Dear colleague,

The matching of the unit capacitors sets a limit on the resolution of your column converter. For an array of $N$ binary-weighted bits whose units have independent relative errors of standard deviation $u$, the rms differential error at the major code transition is $u\sqrt{2^N-1}$ steps. The midscale error that remains after end-point correction is about $u\,2^{N/2-1}$ steps rms. Below I derive both from the charge balance of the array, then draw the consequences for a converter shared by several columns.

\textbf{Premises and notation.} Let $N\ge 2$. Bit $k$, with $k=0,\dots,N-1$, switches a capacitor $C_k$ made of $2^k$ unit capacitors in parallel. One further unit, the terminating capacitor $C_t$, completes the array. Unit $i$ has the capacitance
\begin{equation}
C_u(1+\varepsilon_i),\qquad \langle\varepsilon_i\rangle=0,\qquad \langle\varepsilon_i\varepsilon_j\rangle=u^2\delta_{ij},
\label{eq:units}
\end{equation}
where $C_u$ is the mean unit capacitance and the average runs over many fabricated arrays. All capacitances are positive and independent of voltage. The comparator has neither offset nor noise, and every switching step settles completely. With this convention $u$ describes one unit against the mean. The relative difference of two units, $\varepsilon_i-\varepsilon_j$, has the standard deviation $\sqrt2\,u$, so a mismatch figure taken from pairs must be divided by $\sqrt2$ before it is used here.

I abbreviate
\begin{equation}
m=2^{N-1},\qquad M=2^N-1=2m-1 .
\label{eq:mM}
\end{equation}
Code $m$ has the top bit alone switched on, code $m-1$ has all the lower bits on, and code $M$ has all bits on. For a code $D=\sum_k b_k2^k$ with bits $b_k\in\{0,1\}$, the switched capacitance is
\begin{equation}
C(D)=\sum_{k=0}^{N-1}b_kC_k=C_u\,[D+E(D)],
\label{eq:CD}
\end{equation}
where $E(D)$ is the sum of $\varepsilon_i$ over the $D$ units that are switched on. The total array capacitance is $C_T=C(M)+C_t$.

\textbf{The decision levels.} During sampling the common top plate is held at zero volts and all bottom plates are connected to the input $V_{\mathrm{in}}$. A parasitic capacitance $C_p$ from the top plate to ground then carries no charge, and the charge on the top-plate node is $-C_TV_{\mathrm{in}}$. The node is now isolated. For a trial code $D$, the selected bottom plates go to the reference $V_{\mathrm{ref}}>0$ and the others to ground. If the top plate moves to $V_x$, conservation of charge requires
\begin{equation}
-C_TV_{\mathrm{in}}=C(D)(V_x-V_{\mathrm{ref}})+[C_T-C(D)]V_x+C_pV_x .
\label{eq:charge}
\end{equation}
The terms in $V_x$ add up to $(C_T+C_p)V_x$, so that
\begin{equation}
V_x=\frac{C(D)V_{\mathrm{ref}}-C_TV_{\mathrm{in}}}{C_T+C_p}.
\label{eq:Vx}
\end{equation}
The comparator keeps the trial bit if $V_x\le0$. Since the denominator is positive, this is the condition $V_{\mathrm{in}}\ge V(D)$ with the decision level
\begin{equation}
V(D)=V_{\mathrm{ref}}\,\frac{C(D)}{C_T}.
\label{eq:level}
\end{equation}
The parasitic capacitance scales the comparator signal but leaves the decision level unchanged.

\textbf{What the major transition means at the output.} The search tries the bits from the top down. It delivers code $m-1$ if the top bit is rejected and every later bit is kept. Rejection of the top bit means $V_{\mathrm{in}}<V(m)$. Each later trial adds a positive capacitance to those already kept, so the last of these trials, at code $m-1$, has the highest level. If the input reaches that level it has reached the earlier ones as well. Code $m-1$ therefore appears exactly for
\begin{equation}
V(m-1)\le V_{\mathrm{in}}<V(m).
\label{eq:window}
\end{equation}
The separation of the two levels is the width of this output code. If the separation is zero or negative, the interval is empty and the code is missing.

\textbf{The differential error.} I measure the separation in units of $q=V_{\mathrm{ref}}C_u/C_T$, the change of level that one unit of the mean capacitance produces in the given array. From (\ref{eq:CD}) and (\ref{eq:level}),
\begin{equation}
\frac{V(m)-V(m-1)}{q}=1+\Delta,\qquad \Delta=E(m)-E(m-1).
\label{eq:delta}
\end{equation}
The nominal weights $m$ and $m-1$ cancel down to one unit, but their errors come from different physical capacitors. The $m$ units of the top bit enter $\Delta$ with a plus sign and the $m-1$ units of the lower bits with a minus sign. No unit enters twice. Because the errors are independent, the signs drop out of the variance:
\begin{equation}
\langle\Delta^2\rangle=u^2[m+(m-1)]=u^2(2^N-1).
\label{eq:varD}
\end{equation}
The rms differential error at the major transition is therefore
\begin{equation}
\sigma_\Delta=u\sqrt{2^N-1}\quad\mbox{steps of size }q.
\label{eq:dnl}
\end{equation}
No expansion in $\varepsilon_i$ was needed, since $\Delta$ is linear in the errors when $q$ is the unit.

The same count covers every other transition. If going from $D$ to $D+1$ switches bit $k$ on, it switches all the bits below $k$ off and leaves the higher bits alone. The variance is then $u^2[2^k+(2^k-1)]=u^2(2^{k+1}-1)$. It grows with $k$, so the major transition, $k=N-1$, has the largest rms error of all.

\textbf{End-point correction.} A gain error common to all codes can be removed by a straight line through the levels of the two end codes. These are $V(0)=0$ and $V(M)$. The corrected step is $V(M)/M$, and the remaining error of level $D$, in corrected steps, is
\begin{equation}
e(D)=M\,\frac{V(D)}{V(M)}-D=M\,\frac{C(D)}{C(M)}-D .
\label{eq:edef}
\end{equation}
The total $C_T$ has cancelled, and with it the error of the terminating capacitor. Write $S=E(M)$ for the sum of the errors of all $M$ switched units. Inserting (\ref{eq:CD}) gives
\begin{equation}
e(D)=\frac{M[D+E(D)]}{M+S}-D=\frac{E(D)-(D/M)S}{1+S/M}.
\label{eq:eexact}
\end{equation}
The ratio $S/M$ is the mean error of $M$ independent units and has the standard deviation $u/\sqrt M$. I now take $u/\sqrt M\ll1$ and keep the first order in the errors, which replaces the denominator by one:
\begin{equation}
e(D)\simeq E(D)-\frac{D}{M}S .
\label{eq:elin}
\end{equation}

The two terms are correlated, because the $D$ selected units also contribute to $S$. To separate independent parts, write $S=E(D)+R(D)$, where $R(D)$ is the sum over the $M-D$ units left off. Then
\begin{equation}
e(D)\simeq\left(1-\frac DM\right)E(D)-\frac DM\,R(D).
\label{eq:split}
\end{equation}
The sums $E(D)$ and $R(D)$ share no unit. Their variances are $Du^2$ and $(M-D)u^2$, so
\begin{equation}
\langle e(D)^2\rangle\simeq u^2\,\frac{D(M-D)^2+(M-D)D^2}{M^2}=u^2\,\frac{D(M-D)}{M}.
\label{eq:vare}
\end{equation}
This vanishes at both ends, as the correction requires. Completing the square,
\begin{equation}
D(M-D)=\frac{M^2}{4}-\left(D-\frac M2\right)^2,
\label{eq:square}
\end{equation}
shows that the variance is largest at the integers nearest to $M/2=m-\frac12$. These are the codes $m-1$ and $m$ on either side of the major transition.

\textbf{The midscale error.} For $D=m$, equation (\ref{eq:mM}) gives $M-m=m-1$. Hence
\begin{equation}
\langle e(m)^2\rangle\simeq u^2\,\frac{m(m-1)}{M}
=u^2\,2^{N-2}\,\frac{2^N-2}{2^N-1}
=u^2\,2^{N-2}\left(1-\frac1M\right).
\label{eq:varmid}
\end{equation}
The rms midscale error is
\begin{equation}
\sigma_e=u\,2^{N/2-1}\sqrt{1-\frac1M}\;\simeq\;u\,2^{N/2-1}\quad\mbox{steps},
\label{eq:inl}
\end{equation}
where the last form uses $M\gg1$.

\textbf{Why the two results differ by a factor of two.} The top bit and the lower bits together make up the whole switched array, so $C(m)+C(m-1)=C(M)$. Adding (\ref{eq:edef}) for the two codes gives
\begin{equation}
e(m)+e(m-1)=M-(2m-1)=0 .
\label{eq:anti}
\end{equation}
One level lies as far above the end-point line as the other lies below it. The differential error in corrected steps is thus
\begin{equation}
\Delta_{\mathrm{ep}}=e(m)-e(m-1)=2e(m),
\label{eq:twice}
\end{equation}
without any expansion. Its variance to first order follows from (\ref{eq:varmid}) as
\begin{equation}
\langle\Delta_{\mathrm{ep}}^2\rangle\simeq\frac{4u^2m(m-1)}{M}=u^2\,\frac{M^2-1}{M}=u^2\left(M-\frac1M\right).
\label{eq:varep}
\end{equation}
The two definitions of a step therefore differ in the variance by the relative amount $1/M^2$. For $M\gg1$ you may use (\ref{eq:dnl}) with either of them.

\textbf{The matching limit.} Suppose you require that $z$ standard deviations of the differential error fit into a tolerance of $\tau$ steps. Then $zu\sqrt{2^N-1}\le \tau$, which can be read as a demand on the capacitors or as a bound on the resolution:
\begin{equation}
u\le\frac{\tau}{z\sqrt{2^N-1}},\qquad
N\le\log_2\left[1+\left(\frac{\tau}{zu}\right)^2\right].
\label{eq:limit}
\end{equation}
If, as an additional premise, $\Delta$ is normally distributed, the fraction of arrays that violate the tolerance at the major transition is
\begin{equation}
P(|\Delta|>\tau)=\mathrm{erfc}\left(\frac{\tau}{\sqrt2\,\sigma_\Delta}\right).
\label{eq:tail}
\end{equation}

\textbf{What sharing does to the array.} Let a unit of area $a$ consist of $a/a_0$ equal patches whose relative capacitance errors are independent, with standard deviation $s$. The error of the unit is the mean over its patches, so $u^2=s^2a_0/a$. Let $n$ columns share one converter, and let each column contribute the area $A_c$ to its capacitors. The $2^N$ units, terminating unit included, then have $a=nA_c/2^N$, and (\ref{eq:dnl}) becomes
\begin{equation}
\sigma_\Delta=s\,\sqrt{\frac{a_0\,2^N(2^N-1)}{nA_c}} .
\label{eq:area}
\end{equation}
In this patch model, sharing among $n$ columns reduces the error by $\sqrt n$ at fixed capacitor area per column. One more bit at fixed total area multiplies the error, counted in the new and smaller steps, by
\begin{equation}
\sqrt{\frac{2(2^{N+1}-1)}{2^N-1}}=2\sqrt{1+\frac1{2M}} .
\label{eq:bit}
\end{equation}
For $M\gg1$ this is a factor of two: one factor $\sqrt2$ comes from the larger number of units and the other from their smaller size.

\textbf{What sharing does to the fixed pattern.} Two columns that present the same noise-free voltage to the same converter meet the same decision levels and receive the same code. Capacitor mismatch causes no difference between them. Two columns served by different converters $A$ and $B$ meet different levels. If the errors of the two arrays are independent with the same $u$, then at midscale
\begin{equation}
\left\langle[e_A(m)-e_B(m)]^2\right\rangle^{1/2}=\sqrt2\,\sigma_e .
\label{eq:group}
\end{equation}
The mismatch thus enters the image as a difference between groups of columns, and this difference depends on the signal level. A second linear correction that leaves both end points in place cannot remove it, because a straight line that is zero at both ends is zero everywhere.

\textbf{Numerical illustration.} Take your 14-bit shared converter with $u=0.1$ percent, understood as the standard deviation of one unit. Equation (\ref{eq:dnl}) gives an rms differential error of 0.128 steps at the major transition, and (\ref{eq:inl}) gives an rms midscale error of 0.0640 steps after end-point correction. The mean error $S/M$, whose effect on the denominator was dropped in (\ref{eq:elin}), has an rms value of 7.81 parts per million.

With an assumed reference of 1 V, the nominal step $V_{\mathrm{ref}}/2^N$ is 61.0 microvolts, and the midscale error corresponds to 3.91 microvolts rms. Between two column groups with separate converters, the midscale levels differ by 0.0905 steps rms.

For a tolerance of half a step at three standard deviations, (\ref{eq:limit}) allows a unit error of up to 0.130 percent, so your capacitors meet the criterion. At the stated mismatch the bound on the resolution is $N\le 14.76$: 14 bits satisfy it and 15 bits do not. If $\Delta$ is normally distributed, 93.7 arrays per million exceed half a step at the major transition.

The rms differential error crosses its limit between 14 and 15 bits, and the midscale error runs below it by a factor of two. Both are plotted against the resolution $N$ at a fixed unit error of $u=0.1$ percent, with the curves continued between the integers. The horizontal line is the largest $\sigma_\Delta$ for which three standard deviations fit into half a step.

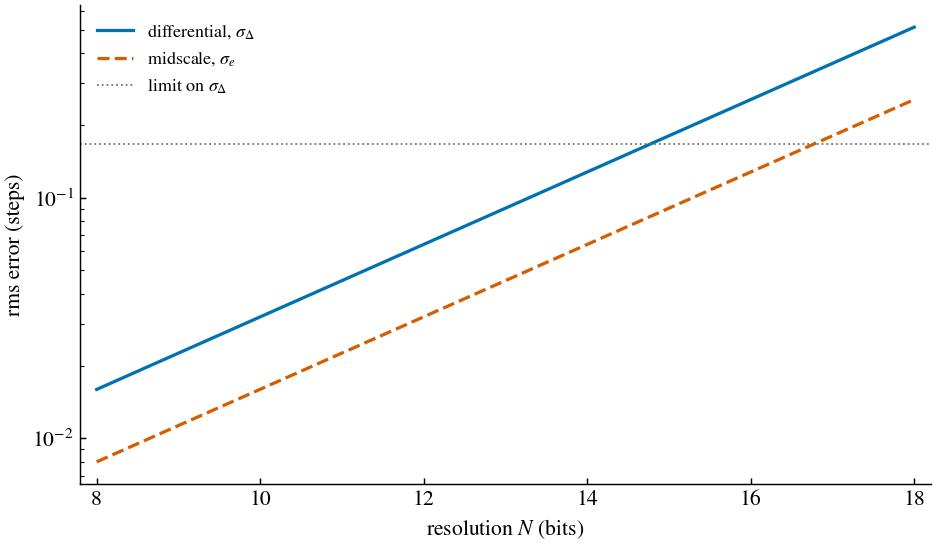

